# Tuning a shift without a splitting

A model system has two multiplets, one of spin 1 and one of spin 3/2. You may add one energy term, the operator $K$ of panel (a), built from the single spin component $J_x$. It must move the two multiplets apart without splitting either. Energies are dimensionless and $\hbar=1$.

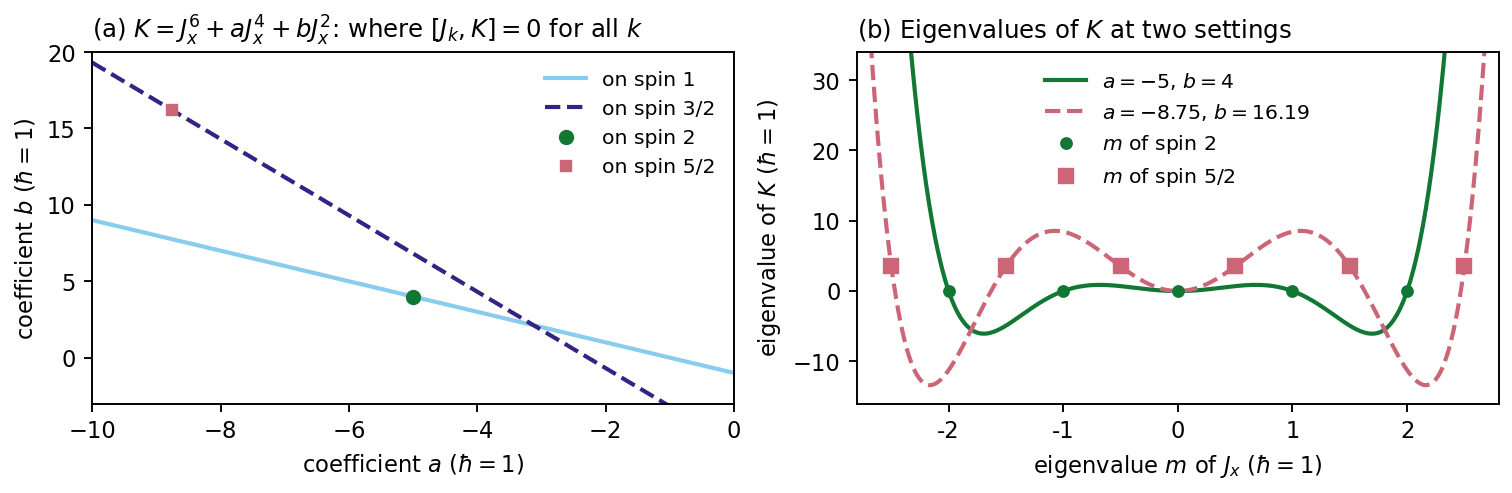

1. Choose the coefficients $a$ and $b$, and find the relative shift.
2. The spin-1 multiplet is replaced by one of spin 2. Can you retune $K$ to do the same job?

## Solution

**1.** A multiplet stays unsplit when $K$ has the same eigenvalue for all its $m$, the eigenvalues of $J_x$. Then $K$ is a plain number there and commutes with every $J_k$. Each line in panel (a) collects the settings that achieve this for one spin, so the design point is where the lines cross: $a\approx-3.1$, $b\approx2.1$.

To sharpen the reading, equate eigenvalues. Spin 1 ($m=0,\pm1$) requires $1+a+b=0$. Spin 3/2 ($m=\pm\tfrac12,\pm\tfrac32$) requires $11.375+5a+2b=0$. Together they give $a=-3.125$, $b=2.125$.

On spin 1, $K=0$, as $m=0$ shows. On spin 3/2, using $m=\tfrac12$,

$$K=\tfrac1{64}-\tfrac{3.125}{16}+\tfrac{2.125}{4}\approx0.35 .$$

The spin-3/2 multiplet moves up by 0.35 relative to spin 1.

Although $K$ is written with one axis, it has no preferred direction on this space. Since $J^2$ is 2 on spin 1 and 3.75 on spin 3/2, $K$ acts there exactly like a multiple of $J^2-2$, with a factor of about 0.20.

**2.** No. Spin 2 allows only the green dot in panel (a), and the dashed line passes well above it. At that setting the five green points in panel (b) are level, but spin 3/2 would split.

The dot does lie on the light blue line, because the $m$ values of spin 2 include those of spin 1. Spins 1 and 2 can therefore share a setting, but $K$ is zero on both, so it gives no relative shift.